**Comment 1: what the symbols mean.** A layer of MSi, of thickness $x$, lies between M$_2$Si and Si. The reaction as written is

$$\mathrm{M_2Si + Si \to 2\,MSi},\qquad \Delta G_R = 2G_{\mathrm{MSi}}-G_{\mathrm{M_2Si}}-G_{\mathrm{Si}}<0,$$

with $G$ the Gibbs energy per formula unit, so $\Delta G_R$ belongs to two units of MSi. For the Pt-alloyed film, M stands for Ni and Pt in a fixed ratio, the same in both silicides, treated as one component.

The premises are:

- Both interfaces are in local equilibrium, and temperature and pressure are uniform.
- MSi is stoichiometric, with $N$ formula units per volume, hence $N$ atoms of M and $N$ of Si per volume.
- $D_i$ is $kT$ times the mobility of species $i$ in MSi. It is constant across the layer, and cross terms between the fluxes are set to zero.
- $x=0$ at $t=0$, and both M$_2$Si and Si remain present.

**Comment 2: a wrong attempt.** *This derivation is wrong; its fault is located in Comment 4.*

The chemical potential of each species falls by $|\Delta G_R|$ across the layer, so the flux magnitudes add up to

$$J_M+J_{Si}=\frac{N|\Delta G_R|}{kT}\,\frac{D_M+D_{Si}}{x}.$$

Each transported atom makes one unit of MSi:

$$N\frac{dx}{dt}=J_M+J_{Si}.\qquad\text{(wrong)}$$

Integration gives

$$x^2=\frac{2|\Delta G_R|}{kT}(D_M+D_{Si})\,t.\qquad\text{(wrong)}$$

**Comment 3: the symptom.** Count the metal. Under the wrong law, the number of atoms transported per area up to time $t$ is

$$\int_0^t (J_M+J_{Si})\,dt'=Nx.$$

Each transported atom, M or Si, uses up one M$_2$Si. The consumed M$_2$Si therefore held $2Nx$ metal atoms per area, while the MSi layer holds $Nx$. Half of the metal has vanished.

**Comment 4: the faulty line.** The flux is sound; the line $N\,dx/dt=J_M+J_{Si}$ is not. It counts the product at one interface for a moving M atom and overlooks the MSi left behind where that atom departed. For a moving Si atom it overlooks one of the two units formed on arrival.

| Moving atom | At M$_2$Si/MSi | At MSi/Si | MSi units made |
|---|---|---|---|
| M | M$_2$Si → MSi + M | M + Si → MSi | 2 |
| Si | M$_2$Si + Si → 2 MSi | Si leaves the Si crystal | 2 |

**Comment 5: why both species feel the same drop.** At M$_2$Si/MSi, equilibrium requires

$$2\mu_M+\mu_{Si}=G_{\mathrm{M_2Si}},\qquad \mu_M+\mu_{Si}=G_{\mathrm{MSi}}.$$

Hence $\mu_M=G_{\mathrm{M_2Si}}-G_{\mathrm{MSi}}$ and $\mu_{Si}=2G_{\mathrm{MSi}}-G_{\mathrm{M_2Si}}$.

At MSi/Si, $\mu_{Si}=G_{\mathrm{Si}}$ and $\mu_M=G_{\mathrm{MSi}}-G_{\mathrm{Si}}$. Subtracting along each species' own direction of travel gives

$$\Delta\mu_M=\Delta\mu_{Si}=G_{\mathrm{M_2Si}}+G_{\mathrm{Si}}-2G_{\mathrm{MSi}}=|\Delta G_R|.$$

M moves towards Si, and Si moves towards M$_2$Si.

**Comment 6: the mended derivation.** A stoichiometric layer stores no excess atoms, so each flux is uniform across it. With constant $D_i$, the potential gradient is then uniform too, of magnitude $|\Delta G_R|/x$:

$$J_i=\frac{N D_i}{kT}\,\frac{|\Delta G_R|}{x}.$$

Both rows of the table give two units per transported atom, so

$$N\frac{dx}{dt}=2(J_M+J_{Si})\quad\Rightarrow\quad x\frac{dx}{dt}=\frac{2|\Delta G_R|}{kT}(D_M+D_{Si}).$$

Integrating from $x=0$,

$$\boxed{x^2=\frac{4|\Delta G_R|}{kT}(D_M+D_{Si})\,t}$$

The metal count now closes: $Nx/2$ transported atoms consume $Nx/2$ units of M$_2$Si, which held $Nx$ metal atoms, the number found in the layer.

**Comment 7: the error in a Pt-alloyed film.** Take a model film annealed at 600 K for 60 s. The assumed parameters are $|\Delta G_R|$ = 0.3 eV and, without Pt, $D_M$ = 1 nm²/s and $D_{Si}$ = 0.1 nm²/s. Alloying is assumed to multiply both diffusivities by 0.2, so their sum becomes 0.220 nm²/s.

| Quantity | Wrong law | Mended law |
|---|---|---|
| $x^2/t$ (nm²/s) | 2.55 | 5.11 |
| MSi thickness after the anneal (nm) | 12.4 | 17.5 |
| Time to reach the mended thickness (s) | 120 | 60 |

The slip makes the layer too thin by 5.13 nm, or 29.3 %, and doubles the predicted time to a set thickness.

The curve of the wrong law reaches the marked thickness of 17.5 nm only at 120 s, that of the mended law already at 60 s. Plotted is the MSi thickness $x$ against the annealing time $t$ for the Pt-alloyed model film, with the temperature held at 600 K, $|\Delta G_R|$ at 0.3 eV and $D_M+D_{Si}$ at 0.220 nm²/s.

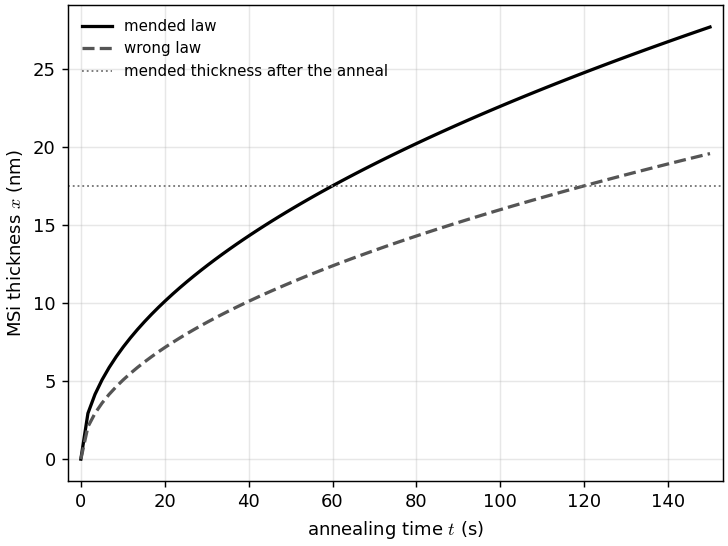

It also distorts the inferred effect of Pt. If the mended thickness is inserted into the wrong law, the diffusivity sum comes out twice too large. Compared with the correct sum for the Pt-free film, the reduction factor then appears to be 0.400 instead of 0.2.